## When does a forksheet gain gated width at a fixed active span?

I'm comparing two layouts for neighbouring n and p transistors, looking at one n sheet and one p sheet at the same height.

**Layout A, separate nanosheets.** Each sheet has a rectangular cross-section of width $W=$ 20 nm and thickness $T=$ 5 nm, with gate on all four faces. The facing edges of the two sheets are $S=$ 45 nm apart.

**Layout B, forksheet.** A nitride wall of thickness $t_w=$ 8 nm replaces the gap. Both sheets touch the wall, so the face against it has no gate. The sheet thickness stays the same, and so does the span from the outer edge of the n sheet to the outer edge of the p sheet. The two sheets share the freed span equally.

My first thought was that any wall thinner than the gap must be a win, because the sheets get wider. But each sheet also loses a gated face.

1. How much gated perimeter does each sheet gain or lose?
2. What is the thickest wall that breaks even at this gap, and the smallest gap that breaks even with this wall?
3. What happens if the gap is only 10 nm, with the same wall and sheet thickness?
4. Does the sharing have to be equal for both sheets to gain?

## Answer

**Each sheet gains 32 nm of gated perimeter.** The break-even condition is not $S=t_w$ but $S=t_w+T$, because the extra width must first pay for the lost side face.

I take the cross-sections as sharp-cornered rectangles and count the length of semiconductor boundary that faces the gate. All widths and gaps are measured between semiconductor edges, and the wall covers the whole inner side face of each sheet.

### Step 1: find the new sheet width

The span in layout A consists of two sheets and the gap:

$$L=2W+S.$$

In layout B it consists of two sheets of new width $W'$ and the wall:

$$L=2W'+t_w.$$

Equating the two gives

$$W'=W+\frac{S-t_w}{2}.$$

With the data,

$$L=2(20\ \mathrm{nm})+45\ \mathrm{nm}=85\ \mathrm{nm},$$

$$W'=20\ \mathrm{nm}+\frac{45\ \mathrm{nm}-8\ \mathrm{nm}}{2}=38.5\ \mathrm{nm}.$$

Each sheet therefore widens by 18.5 nm.

### Step 2: count the gated faces

A separate nanosheet has gated top and bottom faces of length $W$ and two gated side faces of length $T$:

$$P_A=2W+2T.$$

A forksheet sheet keeps its top and bottom faces, now of length $W'$, but has one gated side face:

$$P_B=2W'+T.$$

Subtract, and insert $W'$ from Step 1:

$$\begin{aligned}
\Delta P&=P_B-P_A\\
&=2(W'-W)-T\\
&=S-t_w-T.
\end{aligned}$$

The factor 2 from the top and bottom faces cancels the factor $1/2$ from the equal sharing. The original width $W$ cancels as well, so it affects the relative gain but not the gain in nanometres.

For your layout,

$$\Delta P=45\ \mathrm{nm}-8\ \mathrm{nm}-5\ \mathrm{nm}=32\ \mathrm{nm}\quad\text{per sheet}.$$

The separate perimeters give the same difference:

| Quantity per sheet | Layout A | Layout B |
|---|---:|---:|
| Sheet width (nm) | 20 | 38.5 |
| Gated side faces | 2 | 1 |
| Gated perimeter (nm) | 50 | 82 |

Relative to layout A, the gain is 64 percent. For the n and p sheets together it is 64 nm.

### Step 3: set the gain to zero

The forksheet gains gated perimeter when $\Delta P>0$, which means

$$\boxed{S-t_w>T}.$$

At your gap, the break-even wall thickness is

$$t_w^*=S-T=45\ \mathrm{nm}-5\ \mathrm{nm}=40\ \mathrm{nm}.$$

A thinner wall gives a gain and a thicker one a loss. With your wall, the break-even gap is

$$S^*=t_w+T=8\ \mathrm{nm}+5\ \mathrm{nm}=13\ \mathrm{nm}.$$

A gap larger than this in layout A makes the change to layout B a gain.

### Step 4: the case where wider sheets still lose

For a gap of 10 nm, the wall is still thinner than the gap, and each sheet widens by

$$W'-W=\frac{10\ \mathrm{nm}-8\ \mathrm{nm}}{2}=1\ \mathrm{nm}.$$

This adds 2 nm of top and bottom face, while the wall removes 5 nm of side face. Each sheet ends up with 3 nm less gated perimeter than before.

That is where the first thought goes wrong. In the whole interval

$$t_w<S<t_w+T$$

the sheets become wider and still lose gated perimeter.

At which gaps does a wider sheet also mean more gated perimeter? The plot shows the changes in sheet width and gated perimeter against the gap $S$, for equal sharing with the wall fixed at 8 nm and the sheet thickness at 5 nm. The width change crosses zero at $S=$ 8 nm, but the perimeter change does so only at 13 nm, and between these two gaps the sheet is wider yet has less gated perimeter.

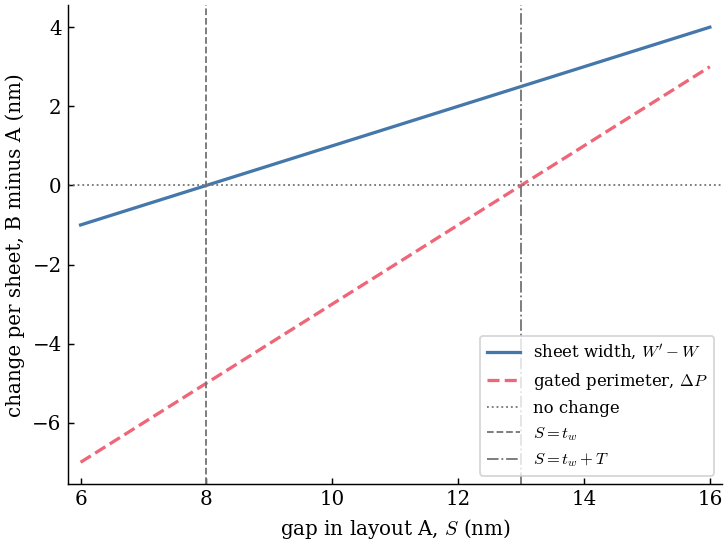

### Step 5: unequal sharing

Let the n sheet receive a fraction $f$ of the freed span $S-t_w$, and the p sheet the fraction $1-f$. The perimeter changes are then

$$\Delta P_n=2f(S-t_w)-T,$$

$$\Delta P_p=2(1-f)(S-t_w)-T.$$

Their sum is

$$\Delta P_n+\Delta P_p=2(S-t_w-T),$$

which does not contain $f$. Moving the wall sideways redistributes gated perimeter between the two sheets but leaves the total unchanged.

For both sheets to gain, each must widen by more than $T/2$. The fraction must therefore satisfy

$$f_{\min}<f<1-f_{\min},\qquad f_{\min}=\frac{T}{2(S-t_w)}.$$

Here

$$f_{\min}=\frac{5\ \mathrm{nm}}{2(45\ \mathrm{nm}-8\ \mathrm{nm})}=0.0676,$$

so both sheets gain for any $f$ between 0.0676 and 0.932. Equal sharing, $f=1/2$, lies inside this interval, but it is not required.

For $S>t_w$, the interval exists when $f_{\min}<1/2$, which is again $S-t_w>T$. Below break-even, no position of the wall lets both sheets gain.

### A check on the face count

Coat the gated faces with a layer of small thickness $\delta$, with square outer corners. The coat's cross-sectional area divided by $\delta$ must approach the gated perimeter as $\delta\to0$.

For the separate nanosheet, the coat extends the rectangle on all four sides:

$$\frac{(W+2\delta)(T+2\delta)-WT}{\delta}=2W+2T+4\delta\;\to\;2W+2T.$$

For the forksheet sheet, it extends the rectangle on one side, at the top and at the bottom:

$$\frac{(W'+\delta)(T+2\delta)-W'T}{\delta}=2W'+T+2\delta\;\to\;2W'+T.$$

These are the two perimeters used in Step 2.